# Notes on the line "isothermal electrons have no net pressure heating"

**The line.** Electrons fill a gap $0\le x\le L$ between fixed walls. Their density $n(x,t)$ and mean velocity $u(x,t)$ repeat with period $\tau$, their temperature $T_e$ is constant in space and time, nothing creates or removes them, and none cross the walls. Then

$$\Big\langle\int_0^L u\,\frac{\partial p}{\partial x}\,dx\Big\rangle=0,\qquad p=nkT_e .$$

**Conventions.** Angle brackets are averages over $\tau$. The electron charge is $-e$, the flux is $\Gamma=nu$, and integrated powers are per unit wall area. The fields are smooth unless a note says otherwise.

## Note 1, to "pressure heating": which term, which sign

**Problem.** The electrons obey

$$m_en\left(\partial_tu+u\,\partial_xu\right)=-enE-\partial_xp-m_e\nu nu,\qquad \partial_tn+\partial_x\Gamma=0,$$

with friction frequency $\nu\ge0$. Split the power that the field $E$ delivers to them.

**Solution.** The field exerts the force density $-enE$, so it delivers the power density $-enuE$. Multiplying the momentum balance by $u$ gives

$$-enuE=m_enu\left(\partial_tu+u\,\partial_xu\right)+u\,\partial_xp+m_e\nu nu^2 .$$

The middle term is the pressure work. It is positive where the field drives electrons towards higher pressure.

The inertial term is the local rate of change of kinetic energy plus the divergence of its flux. By the product rule,

$$\partial_t\!\left(\tfrac12m_enu^2\right)+\partial_x\!\left(\tfrac12m_enu^3\right)=\tfrac12m_eu^2\left(\partial_tn+\partial_x\Gamma\right)+m_enu\left(\partial_tu+u\,\partial_xu\right),$$

and the first bracket on the right is zero by continuity. Integrated over the gap, the inertial term is therefore the time derivative of the total kinetic energy, because $u^2\Gamma$ vanishes at the walls. Its average over a period is zero.

## Note 2, to "isothermal": where the logarithm comes from

**Problem.** Write $W(t)=\int_0^Lu\,\partial_xp\,dx$ as a time derivative. Explain the logarithm of a quantity with units, and the boundary term.

**Solution.** Since $T_e$ does not depend on $x$, it leaves the derivative. With $u=\Gamma/n$ and any constant reference density $n_*$,

$$u\,\partial_xp=kT_e\,\Gamma\,\partial_x\ln\frac n{n_*}=kT_e\left[\partial_x\!\left(\Gamma\ln\frac n{n_*}\right)-\ln\frac n{n_*}\,\partial_x\Gamma\right].$$

Continuity replaces $-\partial_x\Gamma$ by $\partial_tn$. The derivative of $n\ln(n/n_*)-n$ with respect to $n$ is $\ln(n/n_*)$, hence

$$u\,\partial_xp=kT_e\left[\partial_x\!\left(\Gamma\ln\frac n{n_*}\right)+\partial_t\!\left(n\ln\frac n{n_*}-n\right)\right].\tag{1}$$

At a wall with $n>0$ the boundary term vanishes because $\Gamma=0$. If $n\to0$ there while $u$ stays bounded, it vanishes too, because $n\ln(n/n_*)\to0$. Integration over the gap leaves

$$W(t)=kT_e\,\frac{dH}{dt},\qquad H(t)=\int_0^L\left(n\ln\frac n{n_*}-n\right)dx .\tag{2}$$

A change of $n_*$ adds a constant multiple of $\int n\,dx$ to $H$. That integral is the conserved number of electrons per area, so $W$ does not depend on $n_*$. For the same reason the term $-n$ may be dropped after integration, though equation (1) needs it.

## Note 3, to "net": the average, and what remains of the heating

**Problem.** Prove the line, and find the mean power that the electrons take from the field.

**Solution.** Since $T_e$ does not depend on time, equation (2) averages to

$$\langle W\rangle=\frac{kT_e}{\tau}\left[H(\tau)-H(0)\right]=0,$$

because $H$ is built from the periodic density alone. The inertial term of Note 1 also averages to zero. Of the three parts of the field's power, one survives:

$$\Big\langle\int_0^L(-enuE)\,dx\Big\rangle=\Big\langle\int_0^Lm_e\nu nu^2\,dx\Big\rangle .$$

Under the premises of the line, the mean power absorbed from the field equals the mean friction power.

## Note 4, to "space-averaged": the local mean need not vanish

**Problem.** Find the time-averaged pressure work at a fixed point. Evaluate it to order $b^2$ for

$$n=n_0\left\{1+b\left[\cos\frac{\pi x}L\cos\omega t+\cos\frac{2\pi x}L\sin\omega t\right]\right\},\qquad 0<b<\tfrac12 .$$

**Solution.** In the average of equation (1) the time derivative drops out:

$$\langle u\,\partial_xp\rangle=kT_e\,\partial_x\Big\langle\Gamma\ln\frac n{n_*}\Big\rangle .$$

This is the slope of a function that is zero at both walls. It can redistribute energy across the gap, and its integral is zero.

For the given density, continuity and $\Gamma(0,t)=0$ give

$$\Gamma=n_0b\,\omega L\left[\frac1\pi\sin\frac{\pi x}L\sin\omega t-\frac1{2\pi}\sin\frac{2\pi x}L\cos\omega t\right],$$

which vanishes at $x=L$ as well. Choose $n_*=n_0$. To order $b^2$ the logarithm is $(n-n_0)/n_0$, and with $\langle\sin^2\omega t\rangle=\langle\cos^2\omega t\rangle=\tfrac12$ the average is

$$\Big\langle\Gamma\ln\frac n{n_0}\Big\rangle=-\frac{b^2n_0\omega L}{2\pi}\sin^3\frac{\pi x}L .$$

Therefore

$$\langle u\,\partial_xp\rangle=-\tfrac32\,b^2n_0\omega\,kT_e\,\sin^2\frac{\pi x}L\cos\frac{\pi x}L .$$

The left half contributes $-b^2n_0\omega L\,kT_e/(2\pi)$ and the right half the opposite amount. A mean pressure work found in one part of the gap is thus compatible with a vanishing total.

## Note 5, to "no boundary flux": sharp sheath edges

**Problem.** Singly charged ions have a fixed density $n_i(x)>0$. Electrons have the density $n_i(x)$ between two moving edges $a(t)<x<b(t)$ and are absent outside. Each edge is the limit of a thin electron layer with continuous $u$. Find $W(t)$, and show that each sheath separately has zero mean pressure work.

**Solution.** Between the edges $\partial_tn=0$, so $\Gamma$ depends on time alone and $u=\Gamma/n_i$. The edges move with the electrons: $n_i(a)\,\dot a=n_i(b)\,\dot b=\Gamma$.

The integral of $u\,\partial_xp$ has three parts.

- At the left edge the pressure rises from zero to $n_i(a)kT_e$ while $u=\dot a$. The contribution is $kT_e\Gamma$.
- At the right edge the pressure falls to zero. The contribution is $-kT_e\Gamma$.
- The interior gives $kT_e\Gamma\int_a^b n_i'/n_i\,dx$.

Together,

$$W(t)=kT_e\,\Gamma(t)\,\ln\frac{n_i(b)}{n_i(a)} .\tag{3}$$

Equation (2) agrees: differentiating $\int_a^bn_i\ln(n_i/n_*)\,dx$ through its moving limits gives $n_i(b)\dot b\ln[n_i(b)/n_*]-n_i(a)\dot a\ln[n_i(a)/n_*]$, which is $\Gamma\ln[n_i(b)/n_i(a)]$.

Now cut the gap at a fixed point $x_m$ that the edges never reach, with $n_m=n_i(x_m)$. Electrons do cross this point, so the premise of zero boundary flux fails for either half. The left half has the power $kT_e\Gamma\left[1+\ln(n_m/n_i(a))\right]$. With $\Gamma\,dt=n_i(a)\,da$, its work over a period is

$$kT_e\oint n_i(a)\left[1+\ln\frac{n_m}{n_i(a)}\right]da=0,$$

because the integrand depends on $a$ alone and $a$ returns to its starting value. The same argument with $b$ covers the right half.

## Note 6, to "temporally constant": a uniform temperature is not enough

**Problem.** Let $T_e(t)=T_0[1+\varepsilon g(t)]$ be uniform in space and periodic, with $\varepsilon>0$. What becomes of the mean pressure work?

**Solution.** The derivation of equation (2) took $T_e$ out of a space derivative and never out of a time derivative. So $W=kT_e(t)\,\dot H$ still holds, and

$$\langle W\rangle=kT_0\langle\dot H\rangle+\varepsilon kT_0\langle g\dot H\rangle=\varepsilon kT_0\langle g\dot H\rangle .$$

If $g$ has the sign of $\dot H$ throughout the cycle, the electrons are hotter while the field works against their pressure and colder while the work is returned. The mean is then positive whenever $g\dot H$ is not identically zero.

## Note 7: a nitrogen plasma with oscillating sheaths

**Problem.** A model discharge in nitrogen at 2 Pa has two sheaths, each of largest width $s_m=$ 5 mm. Each electron edge swings between its wall and this depth, the two in antiphase. Use the model of Note 5 with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| gap $L$ | 60 mm |
| electron temperature $kT_e$ | 3 eV |
| plasma density $n_0$ | 10¹⁵ m⁻³ |
| wall-to-plasma density ratio $r$ | 0.2 |
| frequency $f=\omega/2\pi$ | 13.56 MHz |
| gas temperature $T_g$ | 300 K |
| momentum-transfer rate coefficient $K_m$ | 10⁻¹³ m³/s |

The ion density rises linearly from $rn_0$ at each wall to $n_0$ at depth $s_m$ and is flat between. Find the pressure work during a quarter period, its mean, and the mean power taken from the field. Then let the temperature oscillate as $T_e=T_0(1+\varepsilon\sin2\omega t)$, with $T_0$ equal to the former $T_e$ and an assumed $\varepsilon=$ 0.1.

**Solution.**

*Edge densities.* A fully open sheath has lost $N_s=\tfrac12(1+r)n_0s_m$ electrons per area, here 3.00 × 10¹² m⁻². Let the left sheath have lost the fraction $\varphi=\tfrac12(1-\cos\omega t)$ of this number, and the right one $1-\varphi$. Then

$$\Gamma=N_s\dot\varphi=\tfrac12N_s\omega\sin\omega t .$$

For a linear profile the number lost up to an edge grows as the square of the density there, so

$$\frac{n_i(a)^2}{n_0^2}=r^2+(1-r^2)\varphi,\qquad \frac{n_i(b)^2}{n_0^2}=r^2+(1-r^2)(1-\varphi).$$

The edges touch the walls when $\Gamma=0$, so no electrons cross the walls.

*Quarter period.* For $0<\omega t<\pi/2$ both $\Gamma$ and $\ln[n_i(b)/n_i(a)]$ are positive, so the field works against the pressure. By equation (3) the work per area is

$$A=kT_eN_s\int_0^{1/2}\ln\frac{n_i(b)}{n_i(a)}\,d\varphi=kT_eN_s\,\frac{r^2\ln r^2-(1+r^2)\ln\frac{1+r^2}2}{2(1-r^2)} .$$

The integral follows from $\int\ln y\,dy=y\ln y-y$, with $y$ the squared density ratio. The model gives $A=$ 4.14 × 10⁻⁷ J/m², and the power peaks at 34.9 W/m².

*Mean.* In the next quarter $\varphi$ runs from $\tfrac12$ to 1, the logarithm changes sign, and the work is $-A$. The second half period repeats this pattern with the sheaths exchanged. Counting the two quarters with positive work and omitting the others would suggest a heating of $2fA=$ 11.2 W/m². The complete balance is $A-A+A-A=0$, as the line states.

*Power from the field.* By Note 3 the mean absorbed power is the friction power. The ideal gas law gives the gas density $n_g=p_g/(kT_g)=$ 4.83 × 10²⁰ m⁻³, with $p_g$ the nitrogen pressure, and $\nu=n_gK_m=$ 4.83 × 10⁷ s⁻¹. Integrating $1/n_i$ between the edges,

$$P=m_e\nu\,\Big\langle\Gamma^2\int_a^b\frac{dx}{n_i}\Big\rangle=\frac{m_e\nu}{n_0}\Big\langle\Gamma^2\left[L-2s_m+\frac{s_m}{1-r}\ln\frac{n_0^2}{n_i(a)\,n_i(b)}\right]\Big\rangle .$$

The model value is $P=$ 19.8 W/m². The peak pressure power exceeds this mean, yet the pressure work adds nothing to it. At fixed $\Gamma(t)$ and $K_m$, the gas pressure sets $P$ through $\nu$ and does not enter $W$.

*Oscillating temperature.* By Note 6,

$$\langle W\rangle=\varepsilon kT_0\Big\langle\sin2\omega t\;\Gamma\ln\frac{n_i(b)}{n_i(a)}\Big\rangle .$$

Since $\sin\omega t\,\sin2\omega t=2\sin^2\omega t\cos\omega t$, and $\cos\omega t$ has the sign of the logarithm, the average is positive. It amounts to 1.74 W/m². In this model the net pressure heating comes entirely from the temperature oscillation and vanishes with $\varepsilon$.

The positive and negative lobes of the pressure power match at constant temperature, while the oscillating temperature enlarges the positive lobes and shrinks the negative ones. The curves show $W(t)$ over one period for $\varepsilon=0$ and $\varepsilon=$ 0.1, with $kT_0=$ 3 eV, $n_0=$ 10¹⁵ m⁻³, $s_m=$ 5 mm, $r=$ 0.2 and $f=$ 13.56 MHz held fixed.

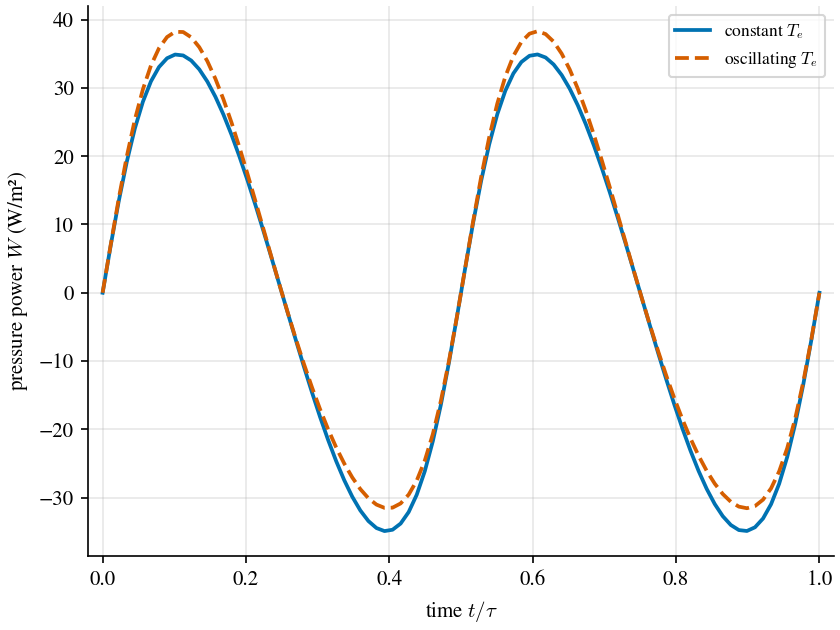

